\section*{How do sequential fluorination steps combine into one etch rate?}

\textbf{Question.} A germanium layer is exposed to F atoms and loses germanium as GeF$_4$. I describe each surface site by the number of F atoms it has captured. The site captures them one after another, and each capture has its own cross section. When the fourth F atom is captured, the molecule leaves and a bare site appears beneath it. For a constant flux of F atoms, what is the steady removal rate per area, and what fraction of the sites is found at each stage of fluorination? I would like a derivation for any number $m$ of stages that also shows that the surface reaches this steady state, and then numbers for a layer at 300 K.

\section*{Answer}

The reciprocal cross sections add. With site density $N$, flux $\Phi$ and cross sections $c_1,\dots,c_m$, the steady removal rate per area $J$ and the fraction $\theta_i$ of sites in stage $i$ are
\begin{equation}
J=\frac{N\Phi}{\sum_{j=1}^{m}1/c_j},\qquad
\theta_i=\frac{1/c_i}{\sum_{j=1}^{m}1/c_j}.
\label{eq:result}
\end{equation}
I write $\Phi$ for the flux so that F can stand for fluorine.

\subsection*{Premises and conventions}

\begin{enumerate}
\item A site is in stage $i$ when it holds $i-1$ halogen atoms and waits for the $i$-th. Stage 1 is therefore the bare site. For GeF$_4$, $m=4$.
\item The flux $\Phi$ is the number of halogen atoms arriving per area and time. It is constant and uniform.
\item A site in stage $i$ captures an atom with probability $k_i\,dt$ in a short time $dt$, where $k_i=c_i\Phi$ and $c_i>0$. This defines the cross section $c_i$. It depends neither on the flux, nor on the neighbouring sites, nor on how long the site has been waiting.
\item Captures are irreversible: no halogen atom leaves except in the final product, and no product returns.
\item The $m$-th capture completes the volatile molecule. It leaves at once, takes one atom of the layer with it and exposes one bare site.
\end{enumerate}

Let $n_i(t)$ be the mean number of sites per area in stage $i$. If all sites were in stage $i$, they would capture $Nc_i\Phi$ atoms per area and time. This cannot exceed the supply $\Phi$, so the premises require $Nc_i\le 1$ for every $i$.

\subsection*{Step 1: the balance of each stage}

Take $m\ge 2$. Stage $i$ loses sites at the rate $k_in_i$ and gains those that leave stage $i-1$. Stage 1 gains the sites exposed by departing molecules. Hence
\begin{equation}
\begin{aligned}
\frac{dn_1}{dt}&=k_mn_m-k_1n_1,\\
\frac{dn_i}{dt}&=k_{i-1}n_{i-1}-k_in_i,\qquad i=2,\dots,m.
\end{aligned}
\label{eq:balance}
\end{equation}
Each term $k_in_i$ occurs once with a minus sign and once with a plus sign. Adding all the equations gives
\begin{equation}
\frac{d}{dt}\sum_{i=1}^{m}n_i=0,\qquad \sum_{i=1}^{m}n_i=N .
\label{eq:sites}
\end{equation}
The removal rate at any time is the rate of final captures, $k_mn_m$.

\subsection*{Step 2: the steady state}

In a steady state all the time derivatives vanish. The second line of \eqref{eq:balance} then gives $k_{i-1}n_{i-1}=k_in_i$ for $i=2,\dots,m$. All stages therefore pass on sites at one common rate, which equals the removal rate:
\begin{equation}
c_1\Phi n_1=c_2\Phi n_2=\dots=c_m\Phi n_m=J .
\label{eq:common}
\end{equation}
Solving for the populations gives $n_i=J/(c_i\Phi)$. Insert this in the site balance \eqref{eq:sites}:
\begin{equation}
N=\frac{J}{\Phi}\sum_{j=1}^{m}\frac{1}{c_j}
\quad\Longrightarrow\quad
J=\frac{N\Phi}{\sum_j 1/c_j}.
\end{equation}
Dividing $n_i=J/(c_i\Phi)$ by $N$ yields
\begin{equation}
\theta_i=\frac{n_i}{N}=\frac{J}{N\Phi c_i}=\frac{1/c_i}{\sum_j1/c_j}.
\end{equation}
These are the two results in \eqref{eq:result}. For $m=1$ every site is in stage 1 and the removal rate is $N\Phi c_1$, in agreement with the same formulas.

\subsection*{Step 3: the surface reaches this state}

Step 2 shows that there is one steady state for a given $N$. It remains to show that every initial surface approaches it. Write \eqref{eq:balance} as $d\mathbf n/dt=K\mathbf n$. The matrix $K$ has $-k_i$ on the diagonal, and in column $i$ it has $+k_i$ in row $i+1$, where row $m+1$ means row 1.

To find the eigenvalues, expand $\det(\lambda I-K)$ over permutations. Column $i$ has nonzero entries in rows $i$ and $i+1$. If one column uses its lower row $i+1$, the next column can no longer use that row and must also move down, and so on around the cycle. Two permutations remain:
\begin{itemize}
\item the identity, which contributes $\prod_i(\lambda+k_i)$;
\item the full cycle, which has sign $(-1)^{m-1}$ and contributes $(-1)^{m-1}\prod_i(-k_i)=-\prod_ik_i$.
\end{itemize}
The eigenvalues therefore satisfy
\begin{equation}
\prod_{i=1}^{m}(\lambda+k_i)=\prod_{i=1}^{m}k_i .
\label{eq:char}
\end{equation}

One root is $\lambda=0$. The derivative of the left side at $\lambda=0$ is $\left(\prod_ik_i\right)\sum_j1/k_j$, which is positive, so this root is simple. Now suppose that another root had $\operatorname{Re}\lambda\ge0$. Then, for every $i$,
\begin{equation}
|\lambda+k_i|^2=(k_i+\operatorname{Re}\lambda)^2+(\operatorname{Im}\lambda)^2>k_i^2 ,
\end{equation}
because $\lambda\neq0$. The modulus of the left side of \eqref{eq:char} would exceed the right side, a contradiction. Every other root thus has a negative real part.

The solution of the linear system is a constant vector in the kernel of $K$ plus terms of the form $t^qe^{\lambda t}$ with $\operatorname{Re}\lambda<0$. Those terms decay. The constant vector is a steady state, and by \eqref{eq:sites} its components add up to $N$. It is therefore the state found in step 2, whatever the initial populations were.

\subsection*{Step 4: a check by following one site}

The same law follows from waiting times. By premise 3 the time $T_i$ that a site spends in stage $i$ has the probability density $k_ie^{-k_it}$, so its mean is
\begin{equation}
\langle T_i\rangle=\int_0^\infty t\,k_ie^{-k_it}\,dt=\frac1{k_i}=\frac{1}{c_i\Phi}.
\end{equation}
The mean time between two departures from one site is the sum
\begin{equation}
\tau=\sum_{i=1}^{m}\langle T_i\rangle=\frac1\Phi\sum_{i=1}^{m}\frac1{c_i}.
\label{eq:tau}
\end{equation}
Successive cycles are independent and identically distributed. By the renewal theorem for the long-time average, one site releases $1/\tau$ molecules per unit time. With $N$ sites per area this gives $J=N/\tau$, which is \eqref{eq:result}. The fraction of time spent in stage $i$ is $\langle T_i\rangle/\tau=\theta_i$.

\subsection*{What the law says about the individual steps}

\textbf{Series form.} Let $J_i=N\Phi c_i$ be the capture rate per area if all sites were in stage $i$. Then
\begin{equation}
\frac1J=\sum_{i=1}^{m}\frac1{J_i}.
\end{equation}
Each $1/J_i$ acts as a resistance in series. Since every term is positive, for $m\ge2$ the rate $J$ lies below the smallest $J_i$.

\textbf{Sensitivity.} Take the logarithm of $J$ and differentiate with respect to $\ln c_i$ at fixed $N$, $\Phi$ and other cross sections:
\begin{equation}
\frac{\partial\ln J}{\partial\ln c_i}
=-\frac{c_i}{\sum_j1/c_j}\left(-\frac1{c_i^2}\right)=\theta_i .
\end{equation}
The fraction of sites waiting in a stage is thus also the relative gain in etch rate per relative gain in that stage's cross section. These sensitivities add up to 1.

\textbf{A finite change.} If $c_i$ is doubled, the term $1/c_i$ in the sum falls by half. The sum shrinks by the factor $1-\theta_i/2$, and the new rate $J'$ obeys
\begin{equation}
\frac{J'}{J}=\frac{1}{1-\theta_i/2}.
\label{eq:double}
\end{equation}

\textbf{Halogen consumption.} Each departing molecule takes $m$ halogen atoms with it. In the steady state the captured fraction of the arriving atoms is
\begin{equation}
s=\frac{mJ}{\Phi}=\frac{mN}{\sum_j1/c_j}.
\label{eq:s}
\end{equation}
By \eqref{eq:common} this is also $N\sum_i\theta_ic_i$, a weighted mean of the numbers $Nc_i$. The condition $Nc_i\le1$ therefore ensures $s\le1$.

\subsection*{Numbers for F atoms on a model germanium layer}

Let the gas and the layer be at 300 K, and let the partial pressure of F atoms be $p=$ 1 Pa. The F atom has mass $M=$ 19 amu. I treat the atoms as an ideal gas at rest whose velocities towards the surface follow the Maxwell distribution. With number density $p/(k_BT)$, the flux is
\begin{equation}
\Phi=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{M}{2\pi k_BT}}\;e^{-Mv^2/(2k_BT)}\,dv
=\frac{p}{\sqrt{2\pi Mk_BT}} .
\end{equation}
The integral equals $\sqrt{k_BT/(2\pi M)}$, which gives the last form. The result is $\Phi=$ 34.9 nm$^{-2}$\,ms$^{-1}$.

The surface parameters are assumed values of the model: a site density $N=$ 6 nm$^{-2}$, an atomic density of the layer $\rho=$ 44 nm$^{-3}$, and the four cross sections in the table. The last two columns follow from \eqref{eq:result} and \eqref{eq:double}.

\begin{center}
\begin{tabular}{ccccc}
stage $i$ & F atoms held & assumed $c_i$ (nm$^2$) & $\theta_i$ & $J'/J$ if $c_i$ is doubled\\
\hline
1 & 0 & 0.004 & 0.0667 & 1.03\\
2 & 1 & 0.002 & 0.133 & 1.07\\
3 & 2 & 0.001 & 0.267 & 1.15\\
4 & 3 & 0.0005 & 0.533 & 1.36
\end{tabular}
\end{center}

The sum of the reciprocal cross sections is 3750 nm$^{-2}$. The removal rate is
\begin{equation}
J=\frac{N\Phi}{1/c_1+1/c_2+1/c_3+1/c_4},
\end{equation}
which gives 55.8 GeF$_4$ molecules per nm$^2$ and second. Each molecule removes one Ge atom, and one Ge atom occupies the volume $1/\rho$. A flat surface therefore recedes at the speed $J/\rho=$ 76.1 nm/min.

From \eqref{eq:tau}, one site releases a molecule every 107 ms on average. From \eqref{eq:s}, the surface captures 0.640 \% of the arriving F atoms. The largest $Nc_i$ is 0.0240, so the supply condition is met. The mean number of F atoms held by a site is $\theta_2+2\theta_3+3\theta_4=$ 2.27.

As a check on the approach to the steady state, start from a bare surface and solve \eqref{eq:balance} with the matrix exponential. After 1 s the fraction in stage 4 is 0.5333, against 0.5333 from the steady-state formula.

How does an initially bare surface settle into the steady state? The plot shows the fractions $n_i/N$ in the four stages against time, at 300 K and an F partial pressure of 1 Pa, with the cross sections of the table. Stages 2 and 3 first fill beyond their steady shares and then drain, and by the mean cycle time $\tau=$ 107 ms all four curves have levelled off at the values $\theta_i$.

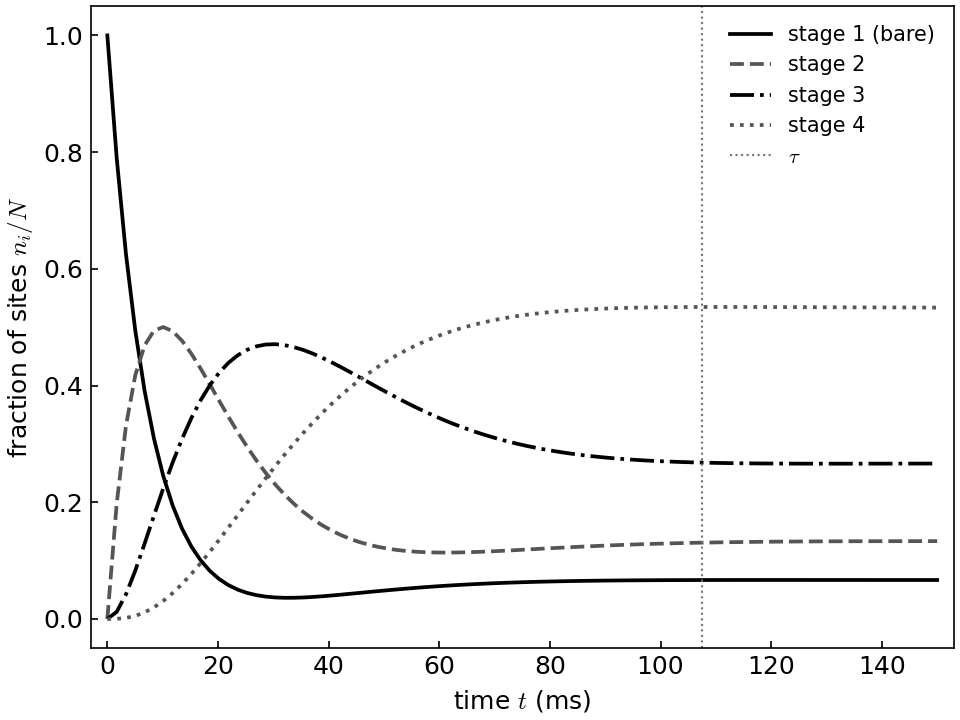

More than half of the model's sites wait for the fourth F atom. Doubling that cross section raises the recession speed to 104 nm/min, while doubling the cross section of the bare site raises it to 78.8 nm/min.